# The dipolar splitting of an atom pair when spin–orbit coupling is kept

## The result I am examining

Two neutral atoms, each with one valence electron in an s orbital, sit a fixed distance $R$ apart on the $z$ axis. I assume that their charge clouds do not overlap, so electron 1 belongs to atom 1, electron 2 belongs to atom 2, and there is no exchange. I leave out nuclear spin and retardation, take $g=2$, and measure angular momenta in units of $\hbar$. As point magnetic dipoles $-g\mu_B\mathbf s_i$, the two spins interact through

$$V_{\rm mag}=\frac{\mu_0}{4\pi}\frac{(g\mu_B)^2}{R^3}\,Q,\qquad Q=\mathbf s_1\cdot\mathbf s_2-3s_{1z}s_{2z}. \tag{1}$$

From here on I use atomic units, in which $\mu_0/4\pi=\alpha^2$ and $\mu_B=1/2$, with $\alpha$ the fine-structure constant. Then $V_{\rm mag}=\alpha^2Q/R^3$.

In terms of the total spin $\mathbf S=\mathbf s_1+\mathbf s_2$, the operator is $Q=-\tfrac12(3S_z^2-\mathbf S^2)$, which vanishes on the singlet. I label the triplet components by $\Omega$, the projection of the electronic angular momentum on the axis; for two s electrons it is the eigenvalue of $S_z$. Then $Q=-1/2$ for $|\Omega|=1$ and $Q=1$ for $\Omega=0$, and the energies are $-\alpha^2/(2R^3)$ and $+\alpha^2/R^3$.

I define the spin–spin constant $\lambda$ by writing the splitting operator as $\tfrac23\lambda(3S_z^2-\mathbf S^2)$, so that $2\lambda=E(|\Omega|=1)-E(\Omega=0)$. A term $\kappa Q$ in the Hamiltonian contributes $-3\kappa/4$ to $\lambda$. The magnetic dipoles therefore give

$$\lambda_{\rm dip}(R)=-\frac{3\alpha^2}{4R^3}. \tag{2}$$

The assumption I want to examine is that **the electron spins are not coupled to the orbital motion**.

## Where the assumption enters

It enters when I identify the splitting of $V_{\rm mag}$ with the splitting of the pair. The atoms also interact electrostatically. Without spin–orbit coupling, the Hamiltonian apart from $V_{\rm mag}$ contains no spin operator and commutes with $\mathbf S$. It then shifts the three triplet components equally, at every order in the electrostatic interaction, and drops out of $\lambda$.

For an isolated atom in an s state the assumption costs nothing, because $\mathbf l\cdot\mathbf s$ annihilates that state. In the pair, however, the electrostatic interaction mixes in configurations with both electrons in p orbitals. There each spin couples to its own orbital angular momentum, and the two orbital motions are correlated with each other and with the axis. I need to find out whether this chain makes the dispersion energy depend on $\Omega$.

## A model that drops the assumption

I give each atom an s level at zero energy and one p shell at energy $\Delta$, with real orbitals $p_x,p_y,p_z$ that share one radial function. The transition dipole $d$ is defined by $\langle p_a|r_b|s\rangle=d\,\delta_{ab}$. Inside the p shell I add $\xi\,\mathbf l\cdot\mathbf s$. The eigenvalues of $\mathbf l\cdot\mathbf s$ are $-1$ for $j=1/2$ and $+1/2$ for $j=3/2$, so the excited levels are

$$E_{1/2}=\Delta-\xi,\qquad E_{3/2}=\Delta+\tfrac12\xi ,$$

and I require both to be positive. Within the shell, the projectors on them are

$$P_{1/2}=\tfrac13(1-2\,\mathbf l\cdot\mathbf s),\qquad P_{3/2}=\tfrac23(1+\mathbf l\cdot\mathbf s). \tag{3}$$

The magnetic interaction between the atoms remains (1). For the electrostatic interaction I keep the dipole–dipole term,

$$U=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3},$$

with each electron's coordinates measured from its own nucleus.

I work to first order in $V_{\rm mag}$ and second order in $U$, and keep $\xi$ to all orders. By parity, $U$ has no matrix elements among the four ground states. There is also no second-order cross term between $U$ and $V_{\rm mag}$, because $U$ changes the orbital state of both atoms and $V_{\rm mag}$ changes neither.

## The second-order energy as a spin operator

Acting on the ground configuration with any spin state $\chi$, the operator $U$ produces a single orbital state and leaves the spins alone:

$$U|ss\rangle|\chi\rangle=\frac{d^2}{R^3}|\Phi\rangle|\chi\rangle,\qquad |\Phi\rangle=\sum_m c_m|p_mp_m\rangle,$$

where $(c_x,c_y,c_z)=(1,1,-2)$ and $\langle\Phi|\Phi\rangle=6$. Degenerate perturbation theory then gives an operator on the four spin states,

$$H^{(2)}=-\frac{d^4}{R^6}\langle\Phi|G|\Phi\rangle,\qquad G=\sum_{j,j'}\frac{P_j^{(1)}P_{j'}^{(2)}}{E_j+E_{j'}}, \tag{4}$$

in which the bracket is taken over the orbital variables and the superscripts on the projectors label the atoms.

Write $t_i=\mathbf l_i\cdot\mathbf s_i$. Each projector in (3) is linear in $t_i$, so $G$ has the form $A+A'(t_1+t_2)+B\,t_1t_2$. The term with $A'$ drops out of (4), because $\Phi$ is real and the expectation value of an orbital angular momentum vanishes in a real state. Collecting the other two coefficients, I find

$$A=\frac{2}{9E_{3/2}}+\frac{4}{9(E_{1/2}+E_{3/2})}+\frac{1}{18E_{1/2}},$$

$$B=\frac49\left[\frac{1}{2E_{3/2}}-\frac{2}{E_{1/2}+E_{3/2}}+\frac{1}{2E_{1/2}}\right]=\frac{\xi^2}{2E_{1/2}E_{3/2}(E_{1/2}+E_{3/2})}.$$

The last step uses $E_{3/2}-E_{1/2}=3\xi/2$. The bracket is a second difference of the energy denominators, and so it starts at order $\xi^2$: one factor of $\xi$ is needed on each atom to tie the two spins together.

What remains is the orbital correlation. In the real p basis $(l_a)_{mn}=-i\epsilon_{amn}$, which gives

$$\langle\Phi|l_{1a}l_{2b}|\Phi\rangle=-\sum_{m,n}c_mc_n\,\epsilon_{amn}\epsilon_{bmn}.$$

This vanishes for $a\ne b$. For $a=b=z$ it is $-2c_xc_y=-2$. For $a=b=x$ it is $-2c_yc_z=4$, and likewise for $y$. Hence

$$\langle\Phi|t_1t_2|\Phi\rangle=4(s_{1x}s_{2x}+s_{1y}s_{2y})-2s_{1z}s_{2z}=2(\mathbf s_1\cdot\mathbf s_2+Q). \tag{5}$$

Inserting this in (4) and adding $V_{\rm mag}$, I obtain the effective Hamiltonian

$$H_{\rm eff}=-\frac{C_6}{R^6}-\frac{\Gamma}{R^6}\,\mathbf s_1\cdot\mathbf s_2+\left(\frac{\alpha^2}{R^3}-\frac{\Gamma}{R^6}\right)Q, \tag{6}$$

with

$$C_6=6d^4A,\qquad \Gamma=2d^4B=\frac{d^4\xi^2}{E_{1/2}E_{3/2}(E_{1/2}+E_{3/2})}. \tag{7}$$

At $\xi=0$, $\Gamma$ vanishes and $C_6$ becomes $C_6^{0}=3d^4/\Delta$. The dispersion energy is then independent of spin, as the symmetry argument required.

## The corrected splitting

The term in $\mathbf s_1\cdot\mathbf s_2$ is constant within the triplet and does not affect $\lambda$. The new term in $Q$ has the same tensor form as the magnetic interaction, so

$$\boxed{\;\lambda(R)=\lambda_{\rm dip}+\lambda_{\rm so}=-\frac{3\alpha^2}{4R^3}+\frac{3\Gamma}{4R^6}\;} \tag{8}$$

To display the leading order, I put $\eta=\xi/\Delta$ in (7):

$$\Gamma=\frac{C_6^{0}\eta^2}{6\,(1-\eta)(1+\eta/2)(1-\eta/4)}=\frac{C_6^{0}\eta^2}{6}\left[1+\tfrac34\eta+O(\eta^2)\right].$$

The first correction is therefore $\lambda_{\rm so}\simeq C_6^{0}\eta^2/(8R^6)$. It is a second-order spin–orbit coupling, carried by the dispersion interaction. It contains the atomic parameter $\eta^2$ where (2) contains $\alpha^2$.

By (7), $\Gamma$ is positive for either sign of $\xi$, so the correction opposes the magnetic term. I can read the reason from (5). In $\Phi$ the orbital angular momenta are anticorrelated along the axis and positively correlated across it. The $\Omega=0$ triplet has the same pattern in its spins, with $s_{1z}s_{2z}=-1/4$ and $s_{1x}s_{2x}=s_{1y}s_{2y}=+1/4$. All three terms in (5) are then positive, and this state gains the most dispersion energy. It is also the state that the magnetic interaction raises.

The eigenvalues of $\mathbf s_1\cdot\mathbf s_2+Q$ are $5/4$ for the $\Omega=0$ triplet, $-1/4$ for $|\Omega|=1$ and $-3/4$ for the singlet. The three dispersion coefficients are accordingly $C_6+5\Gamma/4$, $C_6-\Gamma/4$ and $C_6-3\Gamma/4$.

One length fixes the relative size of the correction:

$$\frac{\lambda_{\rm so}}{\lambda_{\rm dip}}=-\left(\frac{R_x}{R}\right)^3,\qquad R_x=\left(\frac{\Gamma}{\alpha^2}\right)^{1/3}. \tag{9}$$

Outside $R_x$ the $|\Omega|=1$ components lie below $\Omega=0$, as (2) predicts. At $R_x$ the triplet is degenerate, and inside it the order is reversed. Setting the derivative of (8) to zero, I find a minimum at $R=2^{1/3}R_x$, where $\lambda=-3\alpha^2/(16R_x^3)$. That is half the value of (2) at the same distance.

## What changes for field-aligned moments

Let both spins point along a field that makes an angle $\theta$ with the internuclear axis. In this state $\langle\mathbf s_1\cdot\mathbf s_2\rangle=1/4$ and $\langle Q\rangle=(1-3\cos^2\theta)/4$, so the expectation value of (6) is

$$E(R,\theta)=-\frac{C_6+\Gamma/4}{R^6}+\frac{\alpha^2}{4}\,\frac{1-3\cos^2\theta}{R^3}\left[1-\left(\frac{R_x}{R}\right)^3\right].$$

The prefactor $\alpha^2/4$ is $(\mu_0/4\pi)\mu^2$ for a moment $\mu=\mu_B$. The angular factor is still $-2P_2(\cos\theta)$, with $P_2$ the Legendre polynomial. By parity and the triangle rule it couples a partial wave $L$ of the nuclear motion to $L$ and $L\pm2$, with no diagonal element for $L=0$. Dropping the assumption thus leaves the selection rules intact and changes the radial integrals.

In a diagonal element of this anisotropic term, the fractional reduction is $R_x^3\langle R^{-6}\rangle/\langle R^{-3}\rangle$. For a radial wavefunction that vanishes inside some $R_{\min}$, the inequality $R^{-6}\le R_{\min}^{-3}R^{-3}$ holds wherever it has weight. The reduction is then at most $(R_x/R_{\min})^3$.

## Size in a model of Cs₂

To represent caesium I assume the round parameters $\Delta=$ 0.05 $E_h$, $\xi=$ 0.0015 $E_h$ and $d^2=$ 10 $a_0^2$, where $E_h$ is the hartree and $a_0$ the bohr. This choice makes the s–p oscillator strength $2\Delta d^2$ equal to 1. The numbers below belong to this model and are not measured properties of Cs₂.

The parameters give $\eta=$ 0.030, $C_6=$ 6001 $E_ha_0^6$ and $\Gamma=$ 0.921 $E_ha_0^6$. The full $\Gamma$ exceeds its leading term $C_6^{0}\eta^2/6$ by 2.3%. The spin dependence is a small part of the dispersion energy, with $\Gamma/C_6=$ 1.5 × 10⁻⁴. In $\lambda$, however, it competes with a term proportional to $\alpha^2=$ 5.33 × 10⁻⁵, and (9) gives $R_x=$ 25.9 $a_0$.

The table lists the terms of (8) as frequencies, with $h$ Planck's constant.

| $R/a_0$ | $\lambda_{\rm dip}/h$ (MHz) | $\lambda_{\rm so}/h$ (MHz) | $\lambda/h$ (MHz) | $(R_x/R)^3$ |
|---|---|---|---|---|
| 20 | −32.8 | 71.0 | 38.2 | 2.16 |
| 30 | −9.73 | 6.23 | −3.50 | 0.641 |
| 50 | −2.10 | 0.291 | −1.81 | 0.138 |
| 100 | −0.263 | 0.00455 | −0.258 | 0.0173 |

The sign changes between the first two rows. The minimum lies at 32.6 $a_0$, where $\lambda/h=$ −3.80 MHz. The correction is a tenth of the magnetic term at 55.7 $a_0$ and a hundredth at 120 $a_0$.

Compared with the purely magnetic $\lambda_{\rm dip}$, which falls steadily as the atoms approach, the full $\lambda$ of (8) passes through a shallow minimum and turns positive inside $R_x=$ 25.9 $a_0$. The figure shows both against $R$, together with their difference $\lambda_{\rm so}$, for $\Delta=$ 0.05 $E_h$, $\xi=$ 0.0015 $E_h$ and $d^2=$ 10 $a_0^2$. At large $R$ the spin–orbit term dies away as $R^{-6}$, and the full result approaches the magnetic one.

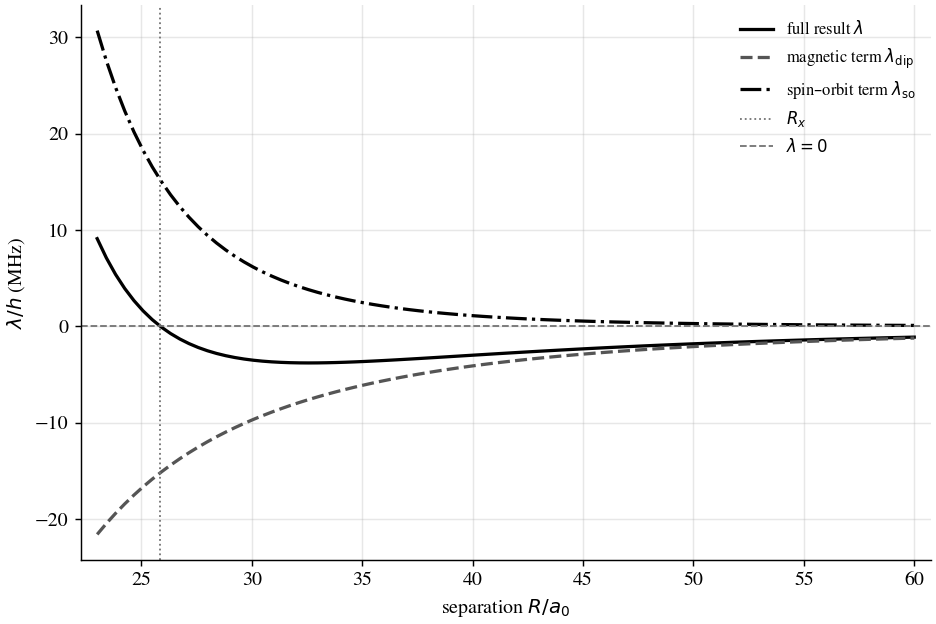

To compare with the length scale of the nuclear motion, I define the van der Waals length $R_{\rm vdW}=\tfrac12(2m_rC_6)^{1/4}$, where $m_r$ is the reduced mass in electron masses. For two atoms of mass 132.905 amu it is 97.6 $a_0$. At that distance spin–orbit coupling reduces the magnitude of $\lambda$ by 1.9%.

## Checking the expansion at the sign change

Since two terms cancel at $R_x$, I want to know whether the next order in $U$ moves the zero. I set $V_{\rm mag}$ aside and eliminate the pp states from the eigenvalue equation without expanding in $U$. This reproduces (4) with each denominator $E_j+E_{j'}$ replaced by $E_j+E_{j'}-E$, where $E$ is the eigenvalue sought. For a spin state in which $\mathbf s_1\cdot\mathbf s_2+Q$ has eigenvalue $q$, I keep the leading order in $\xi$ of the spin-independent and spin-dependent parts:

$$E=-\frac{6d^4}{(2\Delta-E)R^6}-\frac{4d^4\xi^2q}{(2\Delta-E)^3R^6}.$$

The expansion parameter is the weight of the pp admixture, $w=3d^4/(2\Delta^2R^6)$. The first term gives $E\simeq-2\Delta w$, which multiplies the second term by $1-3w$. A spin-dependent shift $\delta E$ also changes the first term by $-w\,\delta E$, which supplies a further factor $1-w$. To first order in $w$, then, $\lambda_{\rm so}$ is multiplied by $1-4w$.

At $R=$ 20 $a_0$, where $w=$ 9.37 × 10⁻⁴, this factor lowers $\lambda_{\rm so}/h$ from 71.02 MHz to 70.75 MHz. Diagonalising the two atomic Hamiltonians plus $U$ in the full product basis, with eight states per atom, gives 70.75 MHz. At $R_x$ the same factor moves the zero inward by the fraction $4w/3$, or 0.027%, so the sign change survives the next order.

Equation (8) rests on non-overlapping atoms, one p shell with a single radial function, an instantaneous electric dipole–dipole interaction, a magnetic interaction between point spins, and $w\ll1$. Under these premises, the purely magnetic result (2) holds for $R\gg R_x$, and its fractional correction from spin–orbit coupling is $-(R_x/R)^3$.